# Elastic constants of an invar length standard from standing and hanging measurements

## Question

I have a square invar bar that serves as the length standard for a wafer stage. I measured it standing on its base, then hanging from its top face, with the same end up, at the same temperature and in vacuum. The supports exert purely vertical forces on the end faces, but I don't know how those forces are distributed over the faces. Can I still get the bar's elastic constants, with error bars?

The values are made up for this exercise and rounded as data are. Changes are hanging relative to standing.

| Quantity | Value | Standard uncertainty |
|---|---:|---:|
| Length $L$ | 1000 mm | taken as exact |
| Width $w$ of each side | 40 mm | taken as exact |
| Mass $m$ | 12.96 kg | taken as exact |
| Gravitational acceleration $g$ | 9.81 m/s² | taken as exact |
| Increase in length, $\delta$ | 560 nm | 4 nm |
| Decrease in width, $c$ | 6.5 nm | 0.2 nm |

Here $\delta$ is averaged over the end faces. The value $c$ is averaged over the side faces and over the two width directions. The errors in $\delta$ and $c$ are independent.

## Answer

Yes. Your readings are averages over whole faces, and these depend on the mean stress, which the unknown force distribution does not affect. I take the bar to be homogeneous, isotropic and linearly elastic, with small strains.

### Mean stress

Let tension be positive, $t_i=\sigma_{ik}n_k$ the traction on the surface with outward normal $n$, and $f_i$ the body force per volume. Repeated indices are summed. Equilibrium, $\partial_k\sigma_{ik}+f_i=0$, gives

$$\sigma_{ij}=\partial_k(\sigma_{ik}x_j)+f_i x_j .$$

Integrating over the volume $V$ and using the divergence theorem gives Signorini's mean stress theorem:

$$V\langle\sigma_{ij}\rangle=\oint t_i x_j\,dS+\int f_i x_j\,dV .$$

With $t=f=0$ the right side vanishes, so a self-stressed free body has zero mean stress.

Now put $z=0$ at the base, with $z$ pointing up, and write $W=mg$ and $A=w^2$. The weight acts at mean height $L/2$, so it contributes $-WL/2$ to $V\langle\sigma_{zz}\rangle$ in both positions.

- **Standing:** the support force acts at $z=0$ and contributes nothing. Thus $V\langle\sigma_{zz}\rangle=-WL/2$.
- **Hanging:** the support force acts at $z=L$ and contributes $WL$. Thus $V\langle\sigma_{zz}\rangle=+WL/2$.

No horizontal forces act on the surface or in the volume, so $\langle\sigma_{xx}\rangle=\langle\sigma_{yy}\rangle=0$. From standing to hanging, the mean axial stress therefore rises by $WL/V=W/A$.

### From stress to your readings

Hooke's law gives $\varepsilon_{kk}=(1-2\nu)\sigma_{kk}/E$, with Young's modulus $E$ and Poisson's ratio $\nu$. Integrating it and inserting the mean stress theorem yields Chree's volume change, whatever the body's shape:

$$\Delta V=\frac{1-2\nu}{E}\left[\oint \mathbf t\cdot\mathbf x\,dS+\int\mathbf f\cdot\mathbf x\,dV\right].$$

Between your two positions the bracket changes by $WL$. The relative volume change is therefore

$$\theta=\frac{(1-2\nu)W}{EA}=\frac{W}{3KA},\qquad K=\frac{E}{3(1-2\nu)},$$

where $K$ is the bulk modulus.

Integrating each normal strain along its own direction turns its volume average into a face-averaged length change. The axial strain changes by $\delta/L$ and each lateral strain by $-c/w$, so

$$\frac{\delta}{L}=\frac{W}{EA},\qquad \theta=\frac{\delta}{L}-\frac{2c}{w}.$$

Your readings give $\theta$ = 2.35 × 10⁻⁷, a volume increase of 0.376 mm³. Solving for the constants,

$$E=\frac{WL}{A\delta},\qquad \nu=\frac12\left(1-\frac{\theta L}{\delta}\right)=\frac{cL}{w\delta},\qquad K=\frac{W}{3A\theta}.$$

### Error bars

To first order in the independent errors $s_\delta$ and $s_c$, differentiation gives

$$\frac{s_E}{E}=\frac{s_\delta}{\delta},\qquad \left(\frac{s_\nu}{\nu}\right)^2=\left(\frac{s_\delta}{\delta}\right)^2+\left(\frac{s_c}{c}\right)^2,$$

$$\frac{s_K}{K}=\frac1\theta\sqrt{\left(\frac{s_\delta}{L}\right)^2+\left(\frac{2s_c}{w}\right)^2}.$$

The results are:

| Constant | Inferred value | Standard uncertainty |
|---|---:|---:|
| $E$ | 142 GPa | 1 GPa |
| $\nu$ | 0.290 | 0.009 |
| $K$ | 113 GPa | 5 GPa |

$K$ has the largest relative uncertainty, 4.6 percent, because $\theta$ is a difference: subtracting $2c/w$ leaves less than half of $\delta/L$. The width term dominates the square root, so halving $s_c$ improves $K$ more than halving $s_\delta$.

The relative uncertainty $s_K/K$ is plotted against a factor that multiplies either $s_c$ or $s_\delta$, with the other uncertainty and both readings held at their values in your table. Halving $s_c$ lowers it to 2.7 percent, while halving $s_\delta$ lowers it only to 4.3 percent.

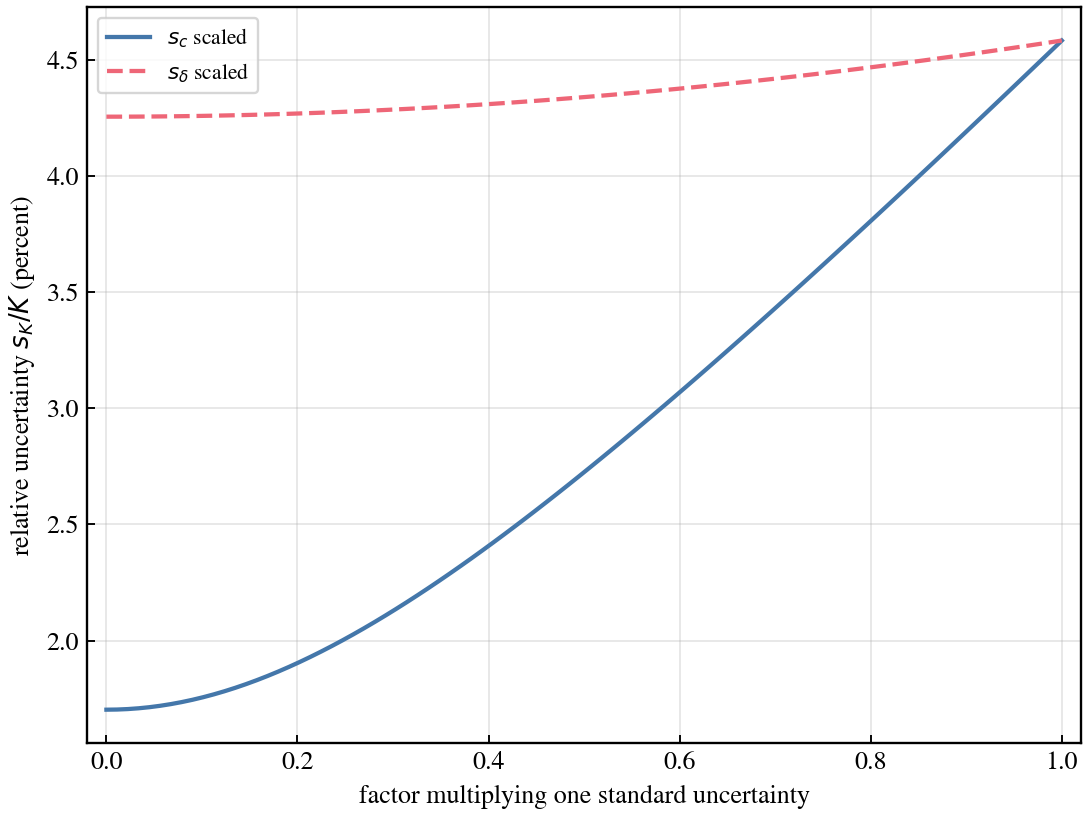

$E$ and $\nu$ share the reading $\delta$, so their errors are correlated, with covariance $E\nu(s_\delta/\delta)^2$. Include it if you compute another quantity from the pair. The formula for $s_K$ works directly from the readings and already accounts for it.

The two mean stresses are equal and opposite, so the face-averaged length without gravity lies midway between your two lengths. Standing shortens the bar by 280 nm, and hanging lengthens it by the same amount.